# Inferring stress sensitivity and capillary length from a rippled regrowth front

## The problem

A silicon wafer is bent so that its surface carries an in-plane compression of 0.5 ± 0.02 GPa. An amorphous surface layer regrows on the crystal at 520 °C, with an uncertainty of 3 K. The front starts with small ripples of known wavelength, whose crests run perpendicular to the compression. Each ripple's Fourier amplitude is read twice, before and after the mean front has advanced by $d$ = 10 ± 0.3 nm. The ratio of the second amplitude to the first is $r$.

| Wavelength (nm) | Amplitude ratio $r$ |
|---|---|
| 5 | 0.17 |
| 8 | 2.3 |
| 12 | 3.4 |
| 20 | 3.1 |

All these readings are made up for the exercise and rounded as data are. Each ratio has an independent relative standard error $\varepsilon$ = 5 %, rounding included. The wavelengths are treated as free of error, and every ± denotes one standard error.

Find two parameters:

- the activation volume $V$, which sets how strongly compression slows the front
- the capillary length $G=\gamma/g$, where $\gamma$ is the interface energy per area and $g$ the driving free energy per volume

Then find the wavelength that separates decaying from growing ripples.

## Premises of the model

The crystal is an elastically isotropic half-space in plane strain, and it grows coherently. The amorphous side is stress-free. The quantities $\gamma$, $g$ and $V$ are constants, so elastic energy is left out of the driving free energy. The mobility depends on the local compression $s_\text{loc}$ along the front, and the normal velocity is

$$v_n=M_0\,(g-\gamma\kappa)\,e^{-Vs_\text{loc}/kT}.$$

Here $\kappa$ is the curvature, positive where the crystal bulges into the amorphous layer. Slopes are small enough to keep terms of first order in the ripple amplitude.

## Step 1: stress along the ripple

Let $y$ point from crystal to amorphous layer, and let the front lie at $y=h=a\cos qx$ relative to its mean position, with $q=2\pi/\lambda$. Tensile stress is positive, so a flat front has $\sigma_{xx}=-s$.

The front carries no traction. To first order this requires, at $y=0$,

$$\sigma_{yy}=0,\qquad \sigma_{xy}=-s\,\frac{dh}{dx}=s\,a\,q\sin qx .$$

The Airy stress function $\phi=s\,a\,y\,e^{qy}\cos qx$ satisfies the biharmonic equation and decays into the crystal. With $\sigma_{yy}=\partial_x^2\phi$ and $\sigma_{xy}=-\partial_x\partial_y\phi$, it meets both conditions. The added stress along the front is

$$\partial_y^2\phi\,\big|_{y=0}=2\,s\,q\,a\cos qx=2sqh .$$

The local compression is therefore

$$s_\text{loc}=s\,(1-2qh).$$

Crests of the crystal are less compressed than troughs, so their mobility is higher.

## Step 2: growth of the ripple

To first order $\kappa=-d^2h/dx^2=q^2h$. The flat front moves at $v=M_0\,g\,e^{-Vs/kT}$. Expanding the velocity law gives

$$v_n=v\left[1+\frac{2Vs}{kT}\,q\,h-G\,q^2h\right].$$

The velocity along $y$ differs from $v_n$ in second order of the slope, so the amplitude obeys

$$\frac{1}{a}\frac{da}{dt}=v\left[Bq-Gq^2\right],\qquad B=\frac{2Vs}{kT}.$$

Integrating over the time in which the front advances by $d=vt$ gives

$$\ln r=d\,(Bq-Gq^2).$$

The speed $v$ has dropped out. The data need the distance advanced, not the anneal time.

## Step 3: fit

The logarithm $L_i=\ln r_i$ has standard error $\varepsilon$ to first order, the same for every ripple. The unweighted least-squares fit of $L_i$ therefore applies. Define

$$S_n=\sum_i q_i^n,\qquad P_n=\frac1d\sum_i L_i\,q_i^n,\qquad D=S_2S_4-S_3^2 .$$

Setting the derivatives of the squared misfit with respect to $B$ and $G$ to zero gives

$$P_1=BS_2-GS_3,\qquad P_2=BS_3-GS_4,$$

with the solution

$$B=\frac{P_1S_4-P_2S_3}{D},\qquad G=\frac{P_1S_3-P_2S_2}{D}.$$

The data yield $B$ = 0.513 and $G$ = 0.521 nm. The fitted ratios, in the order of the table, are 0.170, 2.27, 3.53 and 3.00.

The sum of squared residuals in $L$, divided by $\varepsilon^2$, is 1.03. Four readings and two fitted parameters give this sum an expected value of 2 if the model and the stated errors hold. The misfit lies below that value, so it gives no reason to reject the model.

With the absolute temperature $T$ = (520 + 273.15) K = 793.15 K, the activation volume is

$$V=\frac{B\,kT}{2s},$$

which is 5.62 Å$^3$.

## Step 4: how reading errors carry through

The sums $P_1$ and $P_2$ are linear in the $L_i$. Their variances are $\varepsilon^2S_2/d^2$ and $\varepsilon^2S_4/d^2$, and their covariance is $\varepsilon^2S_3/d^2$. Inserting these in the solution for $B$ and $G$ gives

$$\sigma_B^2=\frac{\varepsilon^2S_4}{d^2D},\qquad \sigma_G^2=\frac{\varepsilon^2S_2}{d^2D},\qquad \operatorname{cov}(B,G)=\frac{\varepsilon^2S_3}{d^2D}.$$

The amplitude readings alone thus contribute 0.011 to the error of $B$ and 0.010 nm to that of $G$.

An error in $d$ acts on all readings together. Both $B$ and $G$ scale as $1/d$, so each gains the relative error $\sigma_d/d$. For independent errors in $d$, $s$ and $T$, first-order propagation gives

$$\left(\frac{\sigma_V}{V}\right)^2=\left(\frac{\sigma_B}{B}\right)^2+\left(\frac{\sigma_d}{d}\right)^2+\left(\frac{\sigma_s}{s}\right)^2+\left(\frac{\sigma_T}{T}\right)^2 .$$

| Source | Relative error in $V$ (%) |
|---|---|
| Amplitude ratios | 2.1 |
| Distance advanced | 3.0 |
| Stress | 4.0 |
| Temperature | 0.38 |

The stress reading contributes most, so a better stress calibration is the first step towards a sharper $V$.

## Step 5: the stability limit

The growth rate vanishes at $q=B/G$. The corresponding wavelength is

$$\lambda_c=\frac{2\pi G}{B}=\frac{\pi G\,kT}{Vs}.$$

Longer ripples grow and shorter ones decay. In the ratio $G/B$ the distance $d$ cancels. The fitted $B$ and $G$ also come from the amplitude data without using the readings of $s$ or $T$. Errors in $d$, $s$ and $T$ therefore do not enter $\lambda_c$ at the conditions of the anneal. What remains is

$$\left(\frac{\sigma_{\lambda_c}}{\lambda_c}\right)^2=\frac{\sigma_B^2}{B^2}+\frac{\sigma_G^2}{G^2}-\frac{2\operatorname{cov}(B,G)}{BG}.$$

The covariance is positive, so the last term lowers the error. The result is a relative error of 0.61 %, smaller than the amplitude-reading error of either $B$ or $G$.

Step 5 places the stability limit where the fitted amplitude ratio crosses $r=1$. The plot shows this ratio against wavelength, with $B$ and $G$ at their fitted values and $d$ = 10 nm, together with the four readings. The curve rises steeply through $\lambda_c$, passes a maximum and then falls slowly towards longer wavelengths.

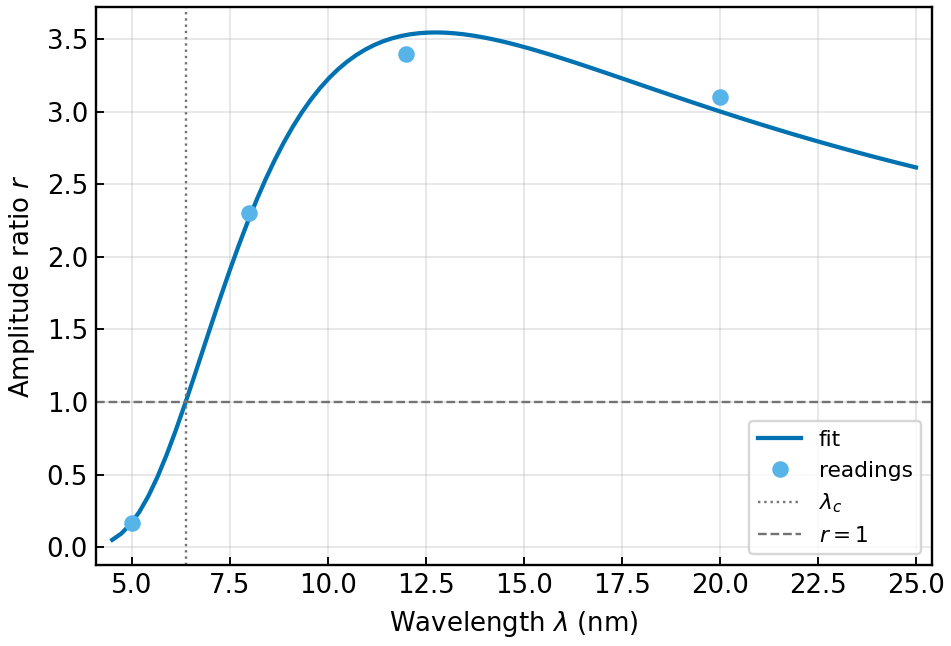

## Answer

| Quantity | Inferred value |
|---|---|
| Activation volume $V$ | 5.62 ± 0.31 Å$^3$ |
| Capillary length $G$ | 0.521 ± 0.019 nm |
| Stability limit $\lambda_c$ | 6.37 ± 0.04 nm |

The limit lies between the two shortest wavelengths in the data, in agreement with the decay of the first ripple and the growth of the second.

The growth rate $v(Bq-Gq^2)$ is largest at $q=B/(2G)$, hence at the wavelength $2\lambda_c$. For this front that is 12.75 ± 0.08 nm. These values belong to the model and the made-up readings; they are not measured properties of silicon.